## Appendix: Generalised Phillips–Kleinman potential for a model of Mg⁺ 3s

### Problem

A nonrelativistic s electron moves outside the frozen $1s^22s^22p^6$ core of Mg⁺. Radial functions $u=rR(r)$ are real, with $\langle u|v\rangle=\int_0^\infty uv\,dr$. With $E_h$ the hartree and $a_0$ the Bohr radius, take the model Hamiltonian

$$H=E_h\left[-\frac{a_0^2}{2}\frac{d^2}{dr^2}-\frac{a_0}{r}\left(2+10e^{-\lambda r}\right)\right],$$

with an assumed $\lambda=2.7\,a_0^{-1}$. From the normalised Slater functions

$$f_n=N_nr^ne^{-\zeta_nr},\qquad N_n^2=\frac{(2\zeta_n)^{2n+1}}{(2n)!},\qquad S_{mn}=\langle f_m|f_n\rangle,$$

form the orthonormal core orbitals $|1s\rangle=f_1$ and $|2s\rangle=(f_2-S_{12}f_1)/\sqrt{1-S_{12}^2}$, with assumed exponents $\zeta_1=11.5\,a_0^{-1}$ and $\zeta_2=3.7\,a_0^{-1}$. The 2p orbitals are orthogonal to s states by symmetry, so the core projector is $P=\sum_c|c\rangle\langle c|$ with $c=1s,2s$.

(a) Derive the equation for a pseudo-orbital $\chi$ that minimises the energy of $(1-P)\chi$. Simplify it for core orbitals that are eigenfunctions of $H$.

(b) Compare the tails of the normalised pseudo-orbital and valence orbital.

(c) For $\chi=f_3$, minimise the energy over $1\le\zeta_3a_0\le2$. Evaluate the mean pseudopotential and the tail factor.

### Solution

**(a)** The projector $Q=1-P$ obeys $Q^2=Q=Q^\dagger$. For $Q\chi\neq0$, the energy of $Q\chi$ and its variation are

$$E[\chi]=\frac{\langle\chi|QHQ|\chi\rangle}{\langle\chi|Q|\chi\rangle},\qquad \delta E=\frac{2\langle\delta\chi|Q(H-E)Q|\chi\rangle}{\langle\chi|Q|\chi\rangle}.$$

At the minimum $E=\varepsilon$, $\delta E$ vanishes for every $\delta\chi$, so $Q(H-\varepsilon)Q\chi=0$. Expanding $Q$ gives

$$(H+V)\chi=\varepsilon\chi,\qquad V=-PH-HP+PHP+\varepsilon P.\tag{1}$$

If $H|c\rangle=\varepsilon_c|c\rangle$, then $PH=HP=PHP=\sum_c\varepsilon_c|c\rangle\langle c|$, and

$$V=\sum_c(\varepsilon-\varepsilon_c)|c\rangle\langle c|.\tag{2}$$

**(b)** Let $\langle\chi|\chi\rangle=1$ and $s=\langle\chi|P|\chi\rangle$. The normalised valence orbital is $\phi=Q\chi/\sqrt{1-s}$, so $\chi=\sqrt{1-s}\,\phi+P\chi$. If the core orbitals decay faster than $\chi$,

$$\lim_{r\to\infty}\chi/\phi=\sqrt{1-s}.\tag{3}$$

Adding core orbitals to $\chi$ leaves $Q\chi$ unchanged, so Eq. (1) does not fix $s$; in (c) the trial form fixes it.

**(c)** Put $p=m+n$ and $\kappa=\zeta_m+\zeta_n$. Using $\int_0^\infty r^pe^{-\kappa r}dr=p!/\kappa^{p+1}$, and integrating the kinetic term by parts, gives $S_{mn}=N_mN_n\,p!/\kappa^{p+1}$ and

$$\frac{\langle f_m|H|f_n\rangle}{E_hS_{mn}}=\frac{a_0^2}{2}\left[\frac{mn\kappa^2}{p(p-1)}-\frac{(m\zeta_n+n\zeta_m)\kappa}{p}+\zeta_m\zeta_n\right]-\frac{a_0\kappa}{p}\left[2+10\left(\frac{\kappa}{\kappa+\lambda}\right)^p\right].$$

Define $b_c=\langle c|\chi\rangle$, $g_c=\langle c|H|\chi\rangle$ and $K_{cc'}=\langle c|H|c'\rangle$. Then $s=\sum_cb_c^2$ and

$$E=\frac{A-2B+C}{1-s},\qquad A=\langle\chi|H|\chi\rangle,\quad B=\sum_cb_cg_c,\quad C=\sum_{c,c'}b_cK_{cc'}b_{c'}.$$

Numerical minimisation gives $\zeta_3=1.34\,a_0^{-1}$, with

| $c$ | $b_c$ | $g_c/E_h$ | $K_{cc}/E_h$ |
|---|---|---|---|
| 1s | 0.00623 | -0.3154 | -48.981 |
| 2s | 0.26774 | -0.9506 | -3.513 |

and $K_{1s,2s}=-0.0096\,E_h$. Hence $s=0.0717$, $A=-0.7792\,E_h$, $B=-0.2565\,E_h$ and $C=-0.2538\,E_h$. The model's 3s energy in this trial family is

$$E=-0.5602\,E_h=-15.24\ \text{eV},$$

a variational upper bound to $\varepsilon$. With $E$ in place of $\varepsilon$, Eq. (1) gives

$$\langle\chi|V|\chi\rangle=-2B+C+Es=0.2190\,E_h,$$

which raises the mean energy from $A$ to $E$.

Equation (2), with $K_{cc}$ in place of $\varepsilon_c$, would give $0.2136\,E_h$ instead. Its premise is not met: eigenfunctions would satisfy $g_c/b_c=K_{cc}$, whereas $g_{2s}/b_{2s}=-3.551\,E_h$.

Since $\zeta_3<\zeta_2<\zeta_1$, Eq. (3) applies. The tail of the model's pseudo-orbital is reduced by the factor $\sqrt{1-s}=0.963$, and its tail density lies 7.2% below that of $\phi$.

The reduction of the tail follows from the decomposition $\chi=\sqrt{1-s}\,\phi+P\chi$; the plot shows $\chi$, $\phi$ and $P\chi$ for $\zeta_3=1.34\,a_0^{-1}$, on a logarithmic radial axis that resolves the core. The pseudo-orbital $\chi$ is nodeless, and subtracting its core part $P\chi$ gives $\phi$ the two nodes of a 3s orbital. At large $r$, where $P\chi$ has died away, the two orbitals have the same shape and $\chi/\phi$ tends to $\sqrt{1-s}=0.963$.

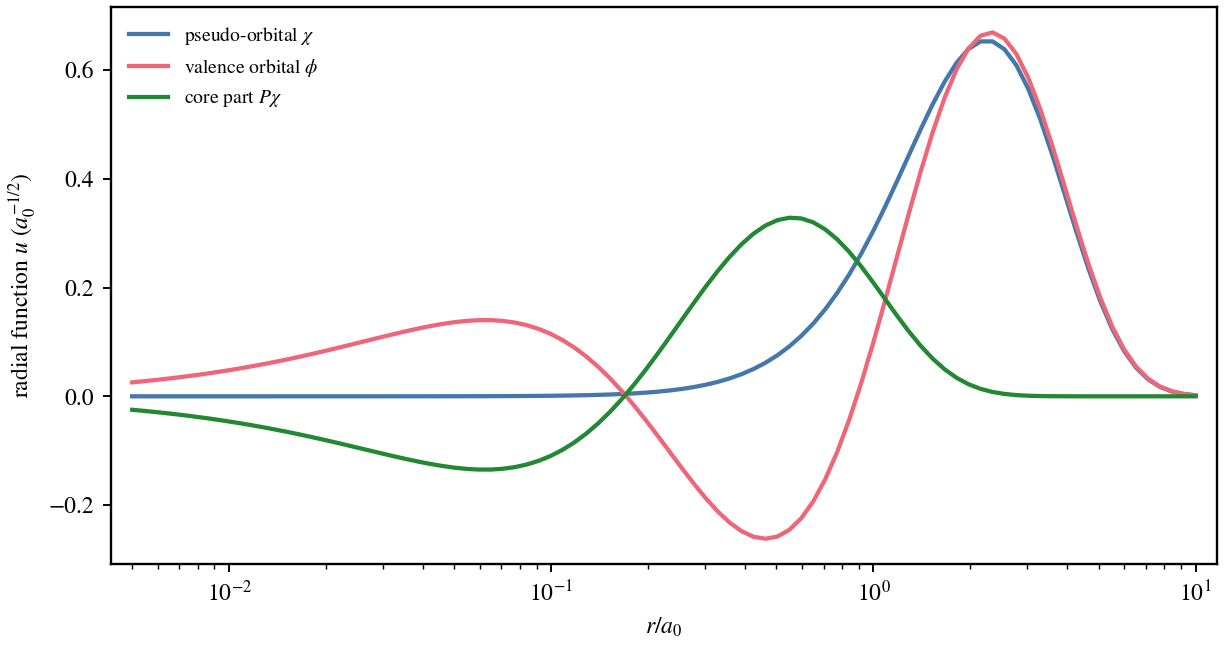

